ROUGHNESS SLOPES OF THREE SILICON WAFERS FROM CONTACT FRACTIONS

1. Task and data

Three polished silicon wafers A, B, C are pressed together in pairs, without adhesion, at a nominal pressure p = 1 MPa. For each pair the contact fraction f = (real contact area)/(nominal area) is given. The rms slope of each wafer is sought.

The readings are made for this exercise and rounded as data are:

  pair AB: f = 0.00254
  pair AC: f = 0.00170
  pair BC: f = 0.00157

Each f has an independent standard uncertainty u = 0.00002, rounding included. The pressure has a relative standard uncertainty 0.01, from one calibration shared by all three pairs.

2. Premises and conventions

– Compressive stress σ is positive.
– h is the sum of the two height profiles, each counted from its mean plane towards the other wafer.
– g is the rms of the full surface gradient: g² = ⟨|∇h|²⟩.
– Roughness is Gaussian and isotropic, with random phases; slopes are small.
– Contact is frictionless and linear elastic, so a wafer leaves each pairing unchanged. Each wafer acts as a half-space.
– Roughnesses of different wafers are uncorrelated. The cross term ⟨∇hᵢ·∇hⱼ⟩ vanishes, hence
    gᵢⱼ² = gᵢ² + gⱼ².

For wafers with Young's moduli E₁, E₂ and Poisson ratios ν₁, ν₂, the contact modulus E* is defined by
    1/E* = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.

3. Stress variance in full contact

A pressure wave of amplitude σ_q and wavenumber q displaces a frictionless half-space surface by 2(1 − ν²)σ_q/(Eq). The two displacements together must take up the height wave h_q:
    h_q = 2σ_q/(E*q), so σ_q = E* q h_q/2.

The factor q h_q is the slope amplitude. Summing mean squares over all waves gives the stress variance
    w = E*² g²/4.

4. Diffusion with an absorbing boundary

Admit the roughness waves in order of rising q. In full contact, a narrow band of waves adds to σ an independent Gaussian increment of mean zero and variance dw. Averaging the shifted distribution P(σ − η) over the increment η leaves the second-order term:
    ∂P/∂w = ½ ∂²P/∂σ².

Persson theory assumes the same equation in partial contact. Without adhesion there is no tension; a point whose stress reaches zero leaves the contact and is not readmitted. The conditions are
    P(σ, 0) = δ(σ − p), P(0, w) = 0.

The solution for σ > 0 is a source at p minus its image at −p:
    P = [exp(−(σ − p)²/(2w)) − exp(−(σ + p)²/(2w))]/√(2πw).

Load check: with ∫ from σ = 0 to ∞,
    d/dw ∫σP dσ = ½[σ ∂P/∂σ − P] between the limits = 0.
The contact therefore carries the full load p at every w.

The area under P is the contact fraction:
    f = ∫P dσ = erf(p/√(2w)).

Inserting w:
    f = erf(x), x = √2 p/(E* g).

For x → 0, erf x → 2x/√π, hence
    f → √(8/π) p/(E* g).

5. What the data can fix

The quantities p, E* and g enter f through p/(E* g) alone. Contact fractions at known pressure therefore fix the product E* g; further pressures bring no separate value of E*. The modulus has to come from elsewhere.

Replace crystalline silicon by an isotropic model solid with the Voigt averages of its elastic constants. Compiled values (Oses 2018) are C11 = 165.64 GPa, C12 = 63.94 GPa, C44 = 79.51 GPa. Then

  bulk modulus κ = (C11 + 2C12)/3 = 97.8 GPa
  shear modulus G = (C11 − C12 + 3C44)/5 = 68.0 GPa

With E = 9κG/(3κ + G) and ν = (3κ − 2G)/(6κ + 2G),
    E/(1 − ν²) = 4G(3κ + G)/(3κ + 4G) = 174 GPa.

Two equal wafers halve this: E* = 87.0 GPa.

6. Inversion, first step: pair slopes

Solve erf(x) = f for each pair, then set gᵢⱼ = √2 p/(E* x).

  AB: x = 0.00225, g = 0.00722
  AC: x = 0.00151, g = 0.0108
  BC: x = 0.00139, g = 0.0117

The low-pressure law would give g_lin = √(8/π) p/(E* f). From erf x = (2/√π)(x − x³/3 + …),
    g_lin/g = 1 + x²/3 + ….
The leading relative shift is largest for AB, where x is largest: 1.7 × 10⁻⁶.

7. Inversion, second step: single wafers

Three sums of squares determine three squares:
    g_A² = (g_AB² + g_AC² − g_BC²)/2
    g_B² = (g_AB² + g_BC² − g_AC²)/2
    g_C² = (g_AC² + g_BC² − g_AB²)/2

Results for the model solid:

  g_A = 0.00401
  g_B = 0.00601
  g_C = 0.0100

All three squares come out positive, as the premises require. A negative square in error-free data would contradict the premises.

8. Errors of the contact fractions

Define the logarithmic sensitivity
    λ = d ln f/d ln x = 2x exp(−x²)/(√π erf x).

Since exp(−t²) > exp(−x²) for 0 ≤ t < x, the integral for erf x exceeds (2/√π) x exp(−x²). Thus λ < 1 for x > 0: saturation of the contact raises the error of the inferred slope. For small x, λ = 1 − 2x²/3 + …; for AB the leading correction is 3.4 × 10⁻⁶.

From x ∝ p/(E* g), to first order,
    δgᵢⱼ/gᵢⱼ = δp/p − δE*/E* − δfᵢⱼ/(λᵢⱼ fᵢⱼ).

Take the last term first. It changes gᵢⱼ²/2 by −gᵢⱼ² δfᵢⱼ/(λᵢⱼ fᵢⱼ). With
    tᵢⱼ = gᵢⱼ² u/(λᵢⱼ fᵢⱼ),
each of the squares g_A², g_B², g_C² receives the same three independent contributions, with different signs. Their standard uncertainties are therefore equal:
    s² = t_AB² + t_AC² + t_BC², s = 2.25 × 10⁻⁶.

Since δ(gᵢ²) = 2gᵢ δgᵢ,
    s(gᵢ) = s/(2gᵢ), s(gᵢ)/gᵢ = s/(2gᵢ²).

The smoothest wafer has the largest error, in absolute and in relative terms:

  A: s(g) = 2.8 × 10⁻⁴, or 7.0 percent
  B: s(g) = 1.9 × 10⁻⁴, or 3.1 percent
  C: s(g) = 1.1 × 10⁻⁴, or 1.1 percent

Pair BC supplies the fraction 0.60 of s², although wafer A is not in it. A relative error in f_BC enters g_A multiplied by
    g_BC²/(2λ_BC g_A²) = 4.26.
The factor arises because g_A² is a difference of larger squares.

The rms slopes g_A, g_B and g_C are plotted against the reading f_BC, with f_AB = 0.00254, f_AC = 0.00170, p = 1 MPa and E* = 87.0 GPa held fixed. As f_BC rises, g_A rises while g_B and g_C fall. The curve of g_A is the steepest of the three, and it steepens further towards low f_BC, where the difference of squares becomes small.

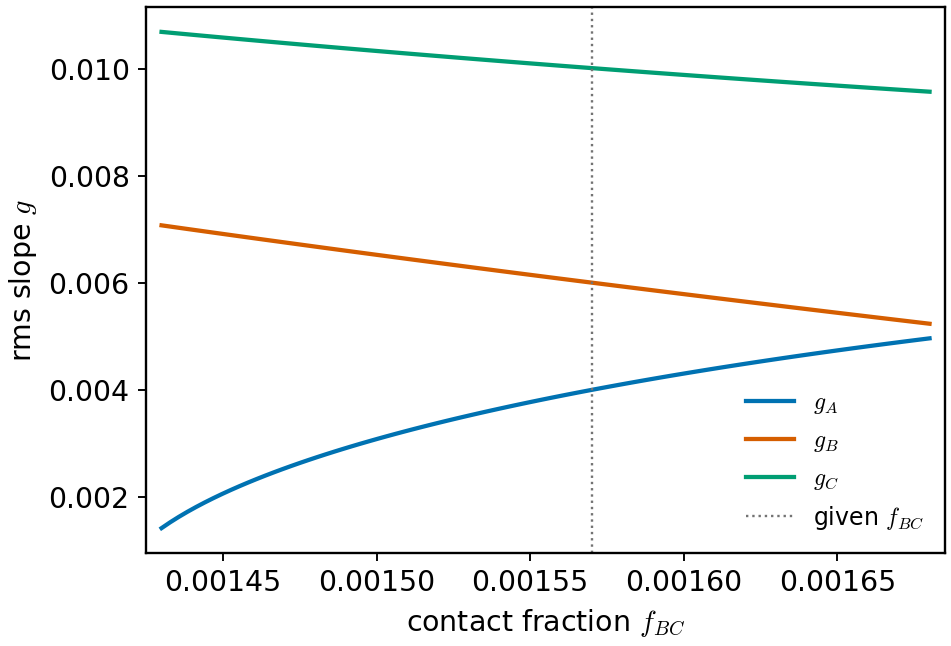

9. Correlations

For wafers i and j, with k the third wafer, the products of the signed contributions give
    cov(gᵢ², gⱼ²) = tᵢⱼ² − tᵢₖ² − tⱼₖ².

Division by s² gives the correlation coefficients, which to first order also hold for the slopes:

  A and B: −0.93
  A and C: −0.26
  B and C: 0.19

Check: the variance of gᵢ² + gⱼ² is 2(s² + cov) = 4tᵢⱼ², which is the variance of the pair value gᵢⱼ². The correlations must be kept when the slopes are combined again.

10. Common scale errors

A relative error of p shifts all three slopes by the same relative amount; a relative error of E* shifts them by the opposite amount. Ratios such as g_A/g_C are unaffected.

Adding the pressure calibration in quadrature gives total relative standard uncertainties, at fixed E*, of

  A: 7.1 percent
  B: 3.3 percent
  C: 1.5 percent

The choice of average is a separate model shift. The Reuss average keeps κ and has
    G = 5(C11 − C12)C44/[4C44 + 3(C11 − C12)] = 64.9 GPa.
It lowers E* and raises every inferred slope by 3.4 percent.

11. Rounding alone

Suppose that rounding were the sole error, at most 0.000005 in each f. The value g_A² falls with f_AB and f_AC and rises with f_BC. Its extremes over the allowed box therefore lie at two opposite corners:

  lowest: f_AB and f_AC raised, f_BC lowered; g_A = 0.00389
  highest: f_AB and f_AC lowered, f_BC raised; g_A = 0.00411

These bounds use the full error-function inversion and no linearisation in the data errors.

12. A prediction free of the modulus

Press wafer A against a second, statistically independent wafer of the same slope g_A and the same elastic constants, at the same pressure. The combined square is
    g_AA² = 2g_A² = g_AB² + g_AC² − g_BC².

Since g² ∝ 1/x² with a common factor 2p²/E*²,
    1/x_AA² = 1/x_AB² + 1/x_AC² − 1/x_BC².

Pressure and modulus cancel. In the low-pressure limit x is proportional to f, so
    1/f_AA² = 1/f_AB² + 1/f_AC² − 1/f_BC².

The full inversion gives f_AA = 0.00324. Its standard uncertainty from the three readings is
    s(f_AA) = λ_AA f_AA s/(2g_A²) = 2.3 × 10⁻⁴.

The scale errors of p and E* drop out of this prediction, provided that they are the same as in the three pair readings.